A GaAs-like barrier layer at 300 K contains electrons but no donors to neutralise them. Their charge lifts the barrier in the middle of the layer. If the electron density kept its edge value $n$ everywhere, the rise would be

$$\Delta\phi=\frac{e^2nL^2}{8\varepsilon},$$

with $L$ the thickness and $\varepsilon$ the permittivity. The exact curves solve Poisson's equation with electrons in equilibrium and the density held at $n$ at both edges. Markers of one colour belong to the same thicknesses, in the same order, in both panels.

You accept the formula as long as the exact rise is at least 90 % of it.

1. Up to what thickness may you use it for each of the three edge barriers?
2. Read the exact rise at each of these limits. Compare the three values with $kT=26$ meV, and use them to state a test that tells you, from the rise the formula predicts, whether to trust it.

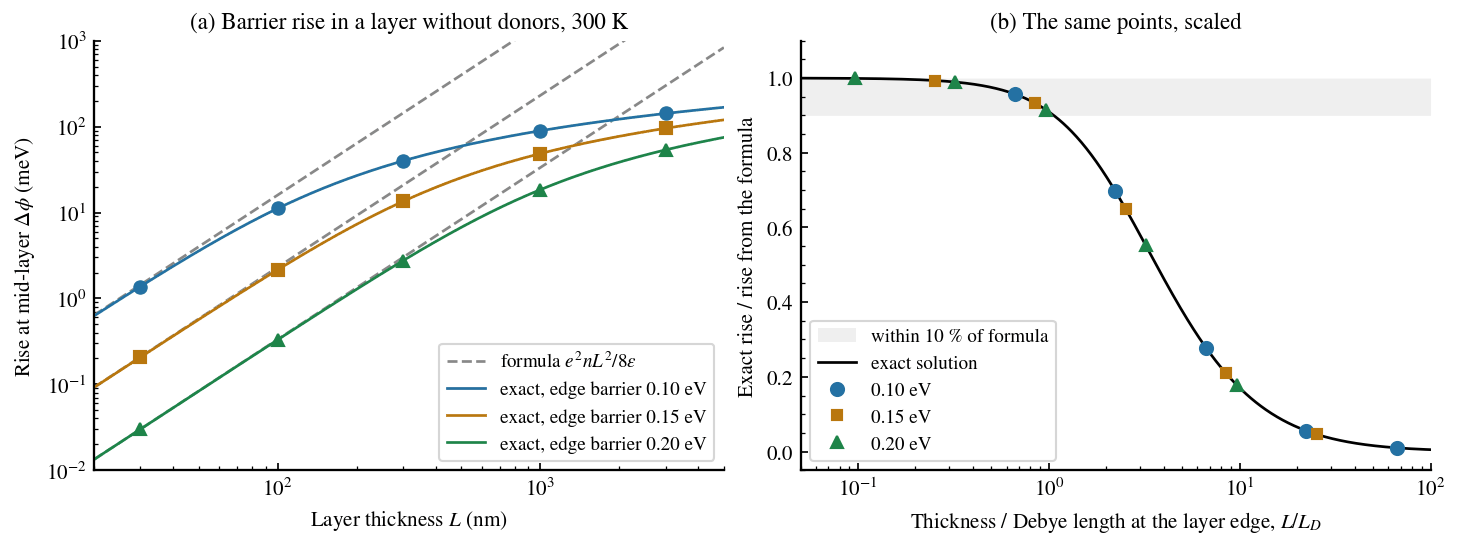

**Solution**

**1.** In panel (b), the black curve leaves the grey band just to the right of 1, at $L/L_D\approx1.05$. To turn this into nanometres, we need the Debye length $L_D$ for each barrier. The second marker of each colour is the 100 nm layer. In panel (b) these markers sit at about 2.2 (blue), 0.85 (orange) and 0.32 (green), so

$$L_D\approx\frac{100\text{ nm}}{2.2},\ \frac{100\text{ nm}}{0.85},\ \frac{100\text{ nm}}{0.32}\approx45,\ 118,\ 313\text{ nm}.$$

Multiplying by 1.05 gives limits of about 47, 124 and 330 nm for 0.10, 0.15 and 0.20 eV. A higher barrier admits fewer electrons, which stretches the range.

**2.** At these thicknesses, all three solid curves in panel (a) stand near 3 meV, only about $kT/8$. The density at mid-layer is then $e^{-3/26}\approx0.89$ of its edge value. The formula counts the missing 11 % as if it were still there, and so overshoots.

The test: at 300 K, work out the rise from the formula. If it comes to 3 meV or less, the formula is good to 10 %, and this same threshold serves all three barriers.